Two electrons, one intermediate: comments on Vetter's current–overpotential relation

THE RELATION

A model copper wiring film lies under a solution of Cu²⁺. It is assumed to exchange charge in two steps:

step 1: Cu ⇌ Cu⁺ + e⁻
step 2: Cu⁺ ⇌ Cu²⁺ + e⁻

Anodic current (dissolution) is positive. With f = F/RT, overpotential η and u = fη, the steady current density is

j = 2 [exp((a1+a2)u) − exp(−(c1+c2)u)] / [exp(a2 u)/j01 + exp(−c1 u)/j02].   (1)

Here a1, a2 are the anodic and c1, c2 the cathodic transfer coefficients, all positive and constant, with a1 + c1 = a2 + c2 = 1. The comments below derive (1) from a model with a single unknown, put numbers into it and compare the two.

COMMENT 1. On "overpotential": why both steps share one η

The overpotential is η = E − Eeq, where Eeq is the equilibrium potential of the overall couple Cu/Cu²⁺. By detailed balance, each step is separately balanced at Eeq. The amount of Cu⁺ takes the value at which this holds, and that value is the reference: s denotes the amount of Cu⁺ divided by its amount at Eeq.

The exchange current density j01 is the current density that step 1 carries in either direction at Eeq, counted with its own single electron. The same holds for j02 and step 2. Neither is defined at a standard potential of its step, so no second overpotential is needed. What the intermediate does away from equilibrium is carried by s.

COMMENT 2. On "steady-state intermediate": the smallest model

Take two reservoirs and one box. The reservoirs are the metal and the solution, both of fixed activity at the surface. The box holds the Cu⁺. Ions enter and leave it through the two steps and in no other way, and each ion leaves independently of the others. The partial current densities are

j1 = j01 [exp(a1 u) − s exp(−c1 u)],   (2)
j2 = j02 [s exp(a2 u) − exp(−c2 u)].   (3)

In the steady state the box neither fills nor empties, so j1 = j2. This is one linear equation for one unknown:

s = [j01 exp(a1 u) + j02 exp(−c2 u)] / [j01 exp(−c1 u) + j02 exp(a2 u)].   (4)

Put (4) into (2) and use the common denominator. The terms j01² exp((a1−c1)u) cancel, which leaves

j1 = j01 j02 [exp((a1+a2)u) − exp(−(c1+c2)u)] / [j01 exp(−c1 u) + j02 exp(a2 u)].

Both steps deliver electrons to the same circuit, so j = j1 + j2 = 2 j1. Dividing numerator and denominator by j01 j02 gives (1). The box model and the general statement are therefore identical, for any transfer coefficients that meet the stated conditions.

COMMENT 3. On the sign of the numerator

Since the four transfer coefficients add up to 2, the numerator equals exp(−(c1+c2)u) [exp(2u) − 1]. It has the sign of η and vanishes at η = 0 alone. The 2 in exp(2u) belongs to the overall reaction, which moves two electrons. It does not depend on how the transfer coefficients divide the barriers.

COMMENT 4. The model with numbers

Let the temperature be 298.15 K, and let the model have the assumed values j01 = 1 mA/cm², j02 = 0.01 mA/cm² and a1 = a2 = c1 = c2 = 1/2. With y = exp(u/2), the solution becomes algebraic:

s = (j01 y² + j02) / (j01 + j02 y²),
j = 2 j01 j02 (y⁴ − 1) / [y (j01 + j02 y²)].   (5)

Here is the full account at η = 60 mV, in mA/cm²:

step 1, anodic: j01 y = 3.2144
step 1, cathodic: j01 s/y = 2.9162
step 2, anodic: j02 s y = 0.3013
step 2, cathodic: j02/y = 0.0031

Each step has the net current density 0.2982 mA/cm², and the circuit receives twice that. Step 1 runs nearly as fast backward as forward, while step 2 runs almost entirely forward. The net currents are equal all the same.

The next table compares the box, evaluated as 2 j01 (y − s/y), with the general formula (1). The last column is explained in comment 7.

η / mV | s | j, box / (mA/cm²) | j, formula (1) / (mA/cm²) | X1
−100 | 0.0304 | −0.140 | −0.140 | 2.04 × 10⁻⁴
10 | 1.46 | 0.0191 | 0.0191 | 0.0145
60 | 9.37 | 0.596 | 0.596 | 0.0936
200 | 96.0 | 94.1 | 94.1 | 0.960

COMMENT 5. On the charge-transfer resistance: where the 4 comes from

Near equilibrium write s = 1 + σ and keep first-order terms. Equations (2) and (3) become

j1 = j01 (u − σ),   j2 = j02 (u + σ).

Each equals j/2. Dividing by the exchange current densities and adding removes σ:

(j/2)(1/j01 + 1/j02) = 2u.

One factor 2 comes from counting two electrons per copper atom, the other from adding two driving terms u. Together they give

Rct = dη/dj at η = 0 = (RT/4F)(1/j01 + 1/j02).   (6)

The transfer coefficients have dropped out. For the model, Rct = 649 Ω cm².

The shift of the intermediate is σ = u (j01 − j02)/(j01 + j02). It vanishes to first order if the exchange current densities are equal. Otherwise the amount of Cu⁺ responds in first order, so setting s = 1 in (2) and (3) would give two different currents.

If Rct is written as RT/(2F jx), in the form of a single two-electron step, then jx = 2 j01 j02/(j01 + j02). This is the harmonic mean of the two exchange current densities, here 0.0198 mA/cm².

COMMENT 6. On the Tafel lines: two intercepts, and a third line that misleads

For u → +∞ the second exponential of the numerator and the second term of the denominator drop out of (1):

j → 2 j01 exp(a1 u).

For u → −∞ the other two terms drop out:

j → −2 j02 exp(−c2 u).

Extrapolated to η = 0, the magnitudes are 2 j01 and 2 j02, in the model 2.00 and 0.0200 mA/cm². Each far line names the step that starts from a reservoir: dissolution starts with step 1, deposition with step 2.

If j01 is much larger than j02, there is a further range on the anodic side. There exp(−2u) is already small against 1, while exp((a2+c1)u) is still small against j01/j02. Dropping both small terms gives

j ≈ 2 j02 exp((1+a2)u).   (7)

This line contains j02 and not j01. It extrapolates to 2 j02, the same intercept as the cathodic line. Anodic data confined to this range therefore do not determine j01, to the order kept.

The slopes tell the two anodic lines apart. In the model, the far line rises by one decade per 118 mV, and line (7) by one decade per 39.4 mV.

On the cathodic side there is no such break when j01 > j02. For η < 0 the term exp(−c1 u)/j02 then exceeds exp(a2 u)/j01 throughout. With j01 < j02 the roles are exchanged, and the break lies on the cathodic side.

COMMENT 7. On "control": a definition by which the claim can be checked

Define the control of step 1 as X1 = ∂ ln|j| / ∂ ln j01, at fixed η ≠ 0 and fixed j02, and define X2 correspondingly. Since j01 and j02 stand in the denominator of (1) alone,

X1 = [exp(a2 u)/j01] / [exp(a2 u)/j01 + exp(−c1 u)/j02],   X2 = 1 − X1.   (8)

The same fraction has a second meaning. An ion in the box goes on to the solution at a rate proportional to j02 exp(a2 u), and back to the metal at a rate proportional to j01 exp(−c1 u), with the same factor in both. Hence X1 is the probability that a Cu⁺ ion ends as Cu²⁺. The current can be read off directly:

j = 2 [j01 exp(a1 u) X1 − j02 exp(−c2 u) X2].

Ions that come from the metal count if they go through, and so do ions that come from the solution. Those that return to their origin contribute nothing.

The controls are equal when

exp((a2+c1) fη*) = j01/j02.   (9)

For the model with halves, η* = 118 mV. Below η* step 2 has the larger control, above it step 1.

The far anodic line and line (7) cross at the same η*, because equating them gives (9) again. The current at the crossing is smaller than the common value of the lines by the factor (1 − exp(−2fη*))/2. In the model the lines meet at 20.0 mA/cm², and the current there is 10.0 mA/cm².

How does the current pass from line (7) to the far anodic line? The plot shows formula (1) and both lines for the model at 298.15 K, with j01 = 1 mA/cm², j02 = 0.01 mA/cm² and all transfer coefficients 1/2. The current rises from zero at equilibrium towards line (7), bends away from it gradually around η*, and then approaches the far line from below.

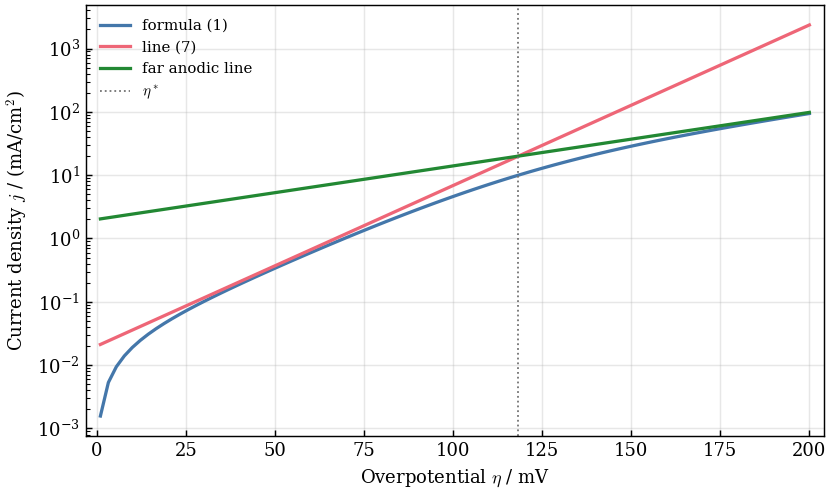

COMMENT 8. On the concentration of Cu²⁺: η* moves, the potential does not

Let w be the activity of Cu²⁺ and x that of Cu⁺. Let E1 and E2 be the standard potentials of the steps, and let k1 and k2 be constants with the dimension of a current density. Before any reference to equilibrium, the gross current densities are

step 1: k1 exp(a1 f(E−E1)) outward, k1 x exp(−c1 f(E−E1)) back;
step 2: k2 x exp(a2 f(E−E2)) outward, k2 w exp(−c2 f(E−E2)) back.

Balancing both steps gives Eeq = (E1+E2)/2 + ln(w)/(2f). The exchange current densities follow as j01 = k1 exp(a1 f(Eeq−E1)) and j02 = k2 w exp(−c2 f(Eeq−E2)). Their ratio varies as w to the power −(a2+c1)/2. By (9), η* then changes by −ln(w)/(2f), which cancels the change of Eeq. The potential of equal control is

E* = [c1 E1 + a2 E2 + (1/f) ln(k1/k2)] / (a2+c1),

without w. Comment 7 gives the reason: the two exits of the box are both of first order in Cu⁺, so their ratio depends on the potential and not on the solution.

A tenfold rise of w at 298.15 K raises Eeq by 29.6 mV and lowers η* by the same amount.

COMMENT 9. On equal steps: when the relation looks like one step

Let j01 = j02 = j0, a1 = a2 = a and c1 = c2 = c. The numerator of (1) is then a difference of squares, [exp(au) − exp(−cu)] [exp(au) + exp(−cu)], and its second factor cancels the denominator:

j = 2 j0 [exp(au) − exp(−cu)].

This has the Butler–Volmer form of a single one-electron step with exchange current density 2 j0. Equation (4) gives s = 1 at every η, so the intermediate leaves no trace in the curve. With a = c = 1/2 the result is j = 4 j0 sinh(u/2). A steady-state curve of this shape therefore cannot exclude an intermediate.

COMMENT 10. On unequal transfer coefficients

The halves of the numerical model can be replaced without changing Rct or the two far intercepts, since neither contains a transfer coefficient. The change of control does move. With assumed values a1 = 0.4 and a2 = 0.6, the sum a2 + c1 becomes 1.20, and η* becomes 98.6 mV instead of 118 mV.

COMMENT 11. On the hidden premise: the box must not fill up

Equations (2) and (3) let Cu⁺ enter at a rate that does not depend on how much is there. Replace the box by surface sites that hold at most one Cu⁺ each. Let θ be the occupied fraction and θe its value at Eeq. Entry now needs an empty site, so both entry terms acquire the factor (1−θ)/(1−θe), and both exit terms contain θ/θe in place of s.

Dividing the steady-state balance by (1−θ)/(1−θe) restores the old equation, with s now meaning [θ/(1−θ)] [(1−θe)/θe]. Expression (4) for s stays valid, and the current is

j(sites) = j / [1 + θe (s − 1)],   (10)

with j from (1). For θe → 0 at fixed η, this returns to (1).

At η = 0, s = 1 and j = 0, so the factor does not alter the first derivative: Rct keeps the form (6). The intercepts do change. With all coefficients 1/2, (4) gives s → j01/j02 on the far anodic side and s → j02/j01 on the far cathodic side. For an assumed θe = 0.01, the anodic intercept falls from 2.00 to 1.005 mA/cm², and the cathodic one rises from 0.02000 to 0.02020 mA/cm².

COMMENT 12. A consistency check with three readings

Let A = 2 j01 be the anodic and B = 2 j02 the cathodic far intercept. Inserting them into (6) gives

Rct = (RT/2F)(1/A + 1/B).

Two intercepts thus predict a third quantity, with no transfer coefficient involved. For made-up readings A = 2.4 mA/cm² and B = 0.3 mA/cm² at 298.15 K, the exchange current densities are 1.20 and 0.150 mA/cm², and the predicted resistance is 48.2 Ω cm². A reading of Rct that differs from this by more than the combined uncertainty of all three readings contradicts at least one premise of (1).